Dear colleague,

The pulse time for your spherical void follows from a closed formula. Take a cavity bounded by part of a sphere and by one flat window. During the precursor pulse its wall coverage θ is the same at every point and obeys

(1)   −ln(1 − θ) + s(R − 1)θ = s J₀ t / N₀.

Here θ is the fraction of the saturation uptake reached, and N₀ is that uptake in precursor molecules per wall area. J₀ is the number of molecules that enter per window area and time, s is the probability that a molecule striking the bare wall reacts, and t is the time since the pulse began. R is the curved wall area divided by the area of the flat window. I derive (1) from six premises and then apply it to HfO₂ in an inverse-opal void.

PREMISES

P1. Geometry. A plane cuts a cap of height h from a sphere of radius a, with 0 < h < 2a. The rest of the sphere is the cavity. Its curved surface is the wall, and the flat disc of radius ρ in the cutting plane is the window. The rim has no thickness, and the film added in one pulse leaves a and ρ unchanged.

P2. Supply. The window faces a gas in equilibrium at temperature T and constant precursor pressure p. Molecules enter through each point of the window with the cosine law: the flux per window area and solid angle is J₀ cos χ/π, where χ is the angle to the window normal. Molecules that leave the cavity do not change this supply.

P3. Flight. Inside the cavity the molecules fly in straight lines and do not collide with each other.

P4. Wall. A molecule that strikes the wall where the coverage is θ reacts with probability β = s(1 − θ), where 0 < s ≤ 1. Otherwise it leaves at once, with a thermal speed at temperature T and a direction drawn from the cosine law about the local inward normal. The reaction is irreversible, and its products neither occupy sites nor impede the precursor.

P5. Quasi-steady flux. The coverage changes so slowly that, at each instant, the fluxes are those of a steady state with the coverage held fixed.

P6. Start. At t = 0 the coverage is zero everywhere on the wall.

STEP 1. FROM ONE WALL POINT TO ANOTHER

Let a molecule leave wall point y, and let x be another wall point at distance r. The two normals pass through the centre of the sphere. The centre, x and y therefore form an isosceles triangle with sides a, a and r, and the line from y to x makes the same angle φ with the inward normal at both ends. Halving the triangle gives

cos φ = r/(2a).

The cosine law sends the molecule into a solid angle dΩ about this line with probability cos φ dΩ/π. A wall element dA at x fills the solid angle dΩ = dA cos φ/r² as seen from y. The cavity is convex, so nothing blocks the line. The probability that the next impact falls on dA is thus

(2)   cos²φ dA/(π r²) = dA/(4πa²).

The distance has cancelled. From any wall point, equal wall areas are hit with equal probability, wherever they lie.

STEP 2. THE ESCAPE PROBABILITY

Summing (2) over the wall area A_w gives the probability A_w/(4πa²) that a re-emitted molecule next strikes the wall. The alternative is that it leaves through the window. The escape probability is therefore

q = 1 − A_w/(4πa²),

the same from every wall point. The area of a spherical zone is 2πa times its height, so

A_w = 2πa(2a − h)   and   q = h/(2a).

The window lies at distance |a − h| from the centre. Its radius follows from Pythagoras:

ρ² = a² − (a − h)² = h(2a − h).

The flat window area is A_o = πh(2a − h), and the ratio of the two areas is

(3)   R = A_w/A_o = 2a/h.

Comparison with q gives

(4)   q = 1/R.

The opening area in R is that of the flat disc, not that of the removed curved cap. Since h < 2a, R is greater than 1.

STEP 3. THE DIRECT FLUX FROM OUTSIDE

By P2 the flux through the window per solid angle is J₀ cos χ/π for each unit of window area. A unit of window area presents the area cos χ perpendicular to the ray. Per unit of perpendicular area and solid angle, the flux is therefore J₀/π for every direction of entry. Collisionless flight conserves this intensity along a ray.

A wall element whose normal makes the angle φ with an incoming ray receives the intensity times cos φ. Its direct flux is

J_direct = J₀ ∫ cos φ dΩ/π,

with the integral taken over the directions in which the window is seen. That integral is also the probability that a molecule re-emitted from this element leaves through the window. By (4) it equals 1/R, and hence

(5)   J_direct = J₀/R

at every point of the wall, near the rim as well as opposite the window.

STEP 4. THE TOTAL FLUX IS UNIFORM

Let J(x,t) be the total number of impacts per wall area and time at x. It consists of the direct flux and of molecules that failed to react at their previous impact. With (2) and (5),

(6)   J(x,t) = J₀/R + (1/(4πa²)) ∫ [1 − β(y,t)] J(y,t) dA_y,

where the integral runs over the wall. The position x does not appear on the right-hand side. So J depends on time alone. This conclusion has not assumed a uniform coverage: β(y,t) may still be any function of position in (6).

STEP 5. THE COVERAGE IS UNIFORM

Each reacted molecule adds one to the uptake, so at every wall point

(7)   N₀ ∂θ/∂t = s(1 − θ) J(t).

Dividing by 1 − θ and integrating from the bare wall of P6 gives

1 − θ(x,t) = exp[ −(s/N₀) ∫₀ᵗ J(t′) dt′ ].

Again no position appears on the right. The coverage is uniform throughout the pulse, and β is now a function of time alone.

STEP 6. THE FLUX AT A GIVEN COVERAGE

With uniform β and J, the integral in (6) is (1 − β)J A_w. Since A_w/(4πa²) = 1 − 1/R, equation (6) becomes

J = J₀/R + (1 − β)(1 − 1/R) J.

Multiply by R and collect the terms in J:

J [R − (R − 1)(1 − β)] = J₀.

The bracket equals 1 + (R − 1)β, so

(8)   J = J₀ / [1 + s(R − 1)(1 − θ)].

A count of molecules confirms this. The number entering per time is J₀A_o. The number reacting is βJA_w = βJRA_o, and the number leaving is (1 − β)JA_w/R = (1 − β)JA_o. Their sum is JA_o[1 + (R − 1)β], which (8) turns into J₀A_o.

At the start of the pulse the wall receives the flux J₀/[1 + s(R − 1)]. As θ approaches 1, the flux rises to J₀, the value on an open surface facing the same gas.

STEP 7. INTEGRATION OVER THE PULSE

Insert (8) into (7) and separate the variables:

{ 1/(1 − θ) + s(R − 1) } dθ = (s J₀/N₀) dt.

Integrate the left side from 0 to θ and the right side from 0 to t. The first term gives −ln(1 − θ) and the second gives s(R − 1)θ. This is (1).

The left side of (1) rises strictly with θ, from zero at θ = 0 without bound as θ → 1. Each time t ≥ 0 therefore belongs to one coverage below 1.

STEP 8. THREE FORMS FOR USE

Solved for the time, (1) reads

(9)   t = (N₀/J₀) [ (R − 1)θ − ln(1 − θ)/s ].

The logarithmic term is the time that an open flat surface needs, as (7) shows with J = J₀. The cavity adds the time (N₀/J₀)(R − 1)θ, which does not contain s. A larger reaction probability shortens the first contribution and leaves the second unchanged.

Solved for the coverage, (1) needs the Lambert function W, defined for a positive argument z by W(z) exp[W(z)] = z with W(z) > 0. Write u = 1 − θ, b = s(R − 1) and τ = sJ₀t/N₀. Then (1) becomes ln u + bu = b − τ. Exponentiate and multiply by b to get bu exp(bu) = b exp(b − τ), and hence

(10)   θ = 1 − W(b exp(b − τ))/b.

The fraction f of the entering molecules that react follows from the uptake N₀θA_w and the supply J₀tA_o:

(11)   f = R θ N₀/(J₀ t).

ILLUSTRATION: HfO₂ IN AN INVERSE-OPAL VOID

Consider one spherical void at the outer face of a silica inverse opal, with its single window towards the gas. Its wall already carries HfO₂ and has been reset by the preceding oxidant step, so the hafnium pulse begins at θ = 0. The precursor is HfCl₄, with a molecular mass of 320.3 amu, supplied as a pure gas at 573 K and 1 Pa.

The model parameters are assumed: a void radius a = 150 nm after coating, a window radius ρ = 30 nm, a bare-wall reaction probability s = 0.05, and a saturation uptake N₀ = 2.5 molecules per nm². The times below are results of this model void.

The void is larger than a hemisphere, so the removed cap has the height

h = a − √(a² − ρ²) = 3.03 nm,

and (3) gives R = 99.0. For an ideal equilibrium gas the one-sided flux is

J₀ = p/√(2πm k_B T) = 6150 molecules per nm² and second,

where m is the molecular mass and k_B is the Boltzmann constant.

For a target coverage θ = 0.95, the two contributions in (9) are:

Open-surface term: 24.4 ms
Added by the cavity: 37.8 ms
Required pulse: 62.2 ms

By (11), the fraction of the entering molecules that has reacted by the end of this pulse is f = 0.615.

If you stopped after the open-surface time of 24.4 ms, then τ = 3.00 and b = 4.90. Equation (10) gives a coverage of 0.479 in the void, while an open flat surface would have reached 0.95.

The coverage in the void rises almost in a straight line up to about one half, whereas that of the open flat surface bends over from the start. Both curves show θ against the time t since the pulse began, at 573 K and 1 Pa with s = 0.05 and N₀ = 2.5 molecules per nm²; the void has a = 150 nm and ρ = 30 nm. The open surface reaches the target θ = 0.95 after 24.4 ms, the void only after 62.2 ms.

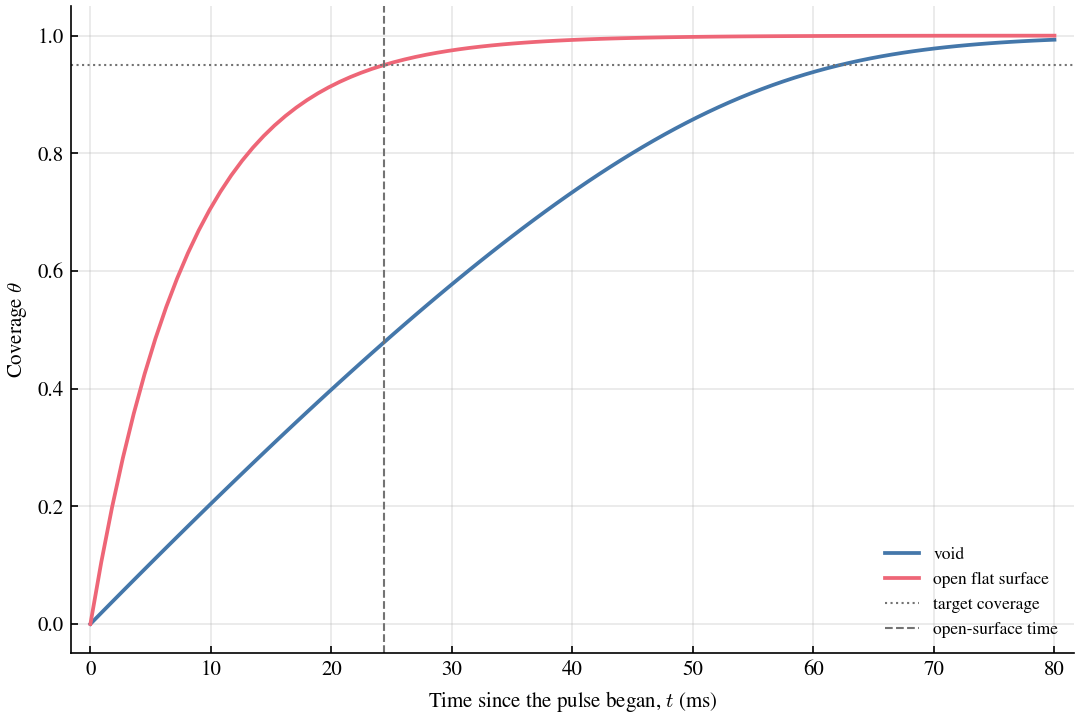

Two premises can be checked with the same inputs. For P3, treat the molecules as hard spheres with an assumed diameter d = 0.7 nm. The equilibrium free path in the supply gas is

λ = k_B T/(√2 π d² p) = 3.63 mm,

which is 1.21 × 10⁴ times the void diameter. The gas in the void is no denser than the supply: rays from the window carry the intensity J₀/π, and rays from the wall carry (1 − β)J/π, which by (8) does not exceed J₀/π.

For P5, bound the mean stay of a molecule that never reacts. It makes one flight from the window to the wall. After that, each flight from the wall ends outside with probability 1/R, so the mean number of further flights is R. No flight is longer than 2a. Molecules crossing a surface have speeds v distributed as v³ exp[−mv²/(2k_B T)], for which the mean of 1/v is 1/v̄ with v̄ = √(8k_B T/(πm)). The mean stay is therefore at most

2a(R + 1)/v̄ = 154 ns.

By (7), with J ≤ J₀, the free fraction 1 − θ cannot decay faster than on the time scale N₀/(sJ₀) = 8.13 ms. The bound on the stay is 1.90 × 10⁻⁵ of that time, which is the separation of time scales that P5 requires. For this model void, the hafnium pulse that brings the whole wall to θ = 0.95 lasts 62.2 ms.